# Cancellation of band curvature in the f-sum rule

In a crystal, the oscillator strength available to an electron varies with its wavevector $k$. For one filled band $v$ with energy $e_v(k)$, in atomic units,

$$\sum_c \frac{2|v_{cv}|^2}{\Delta}=\langle\partial_k^2H\rangle-\partial_k^2e_v ,$$

where $c$ runs over the empty bands, $\Delta$ is the transition energy, and $v_{cv}$ is the matrix element of the velocity $v=i[H,x]$. The last term, the band curvature, disappears from the sum rule for the whole crystal. The example is a one-dimensional model of independent electrons in a cosine potential, with a nonlocal projector of strength $D$ in each cell.

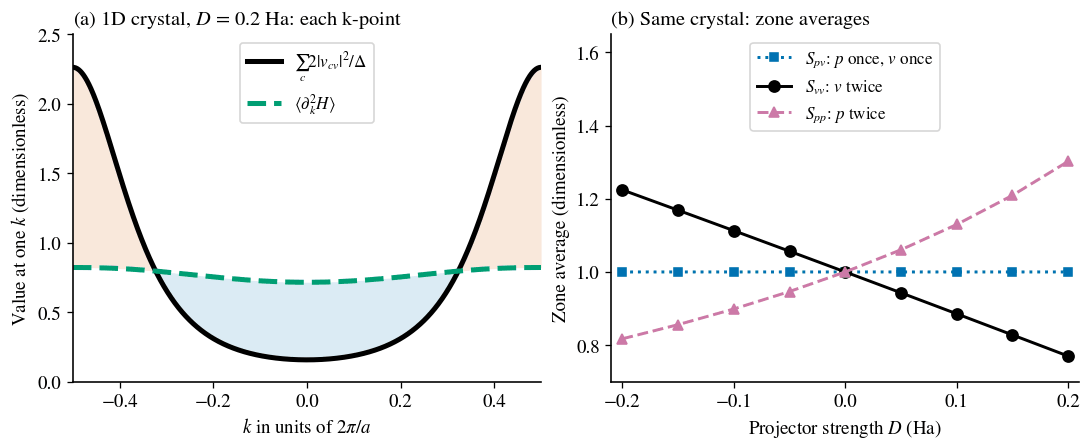

In panel (a), the vertical distance from the black curve up to the dashed one is the band curvature. It is positive in the blue region, around the band minimum, and negative in the orange regions, around the maximum at the zone edge. The crossings are therefore inflection points of the band, where its slope is steepest.

Integrated over $k$, the curvature gives the change in slope across the zone. Because $e_v(k)$ is periodic, the slope returns to its starting value, so the blue area equals the two orange areas together. Band dispersion moves oscillator strength between wavevectors without changing the total.

The zone average of the black curve must then equal that of the dashed curve, which lies roughly midway between 0.72 and 0.82. The black circle at the right end of panel (b) shows this average. Its distance from 1 is due to the nonlocal potential, which adds its own term to $\partial_k^2H$; a local potential adds none.

Periodicity also fixes the blue squares. When one velocity is replaced by the momentum $p$, the sum at each $k$ is 1 minus the $k$-derivative of the band's mean momentum. That momentum is periodic too, so its derivative averages to zero, and the mixed sum counts the filled band at every $D$.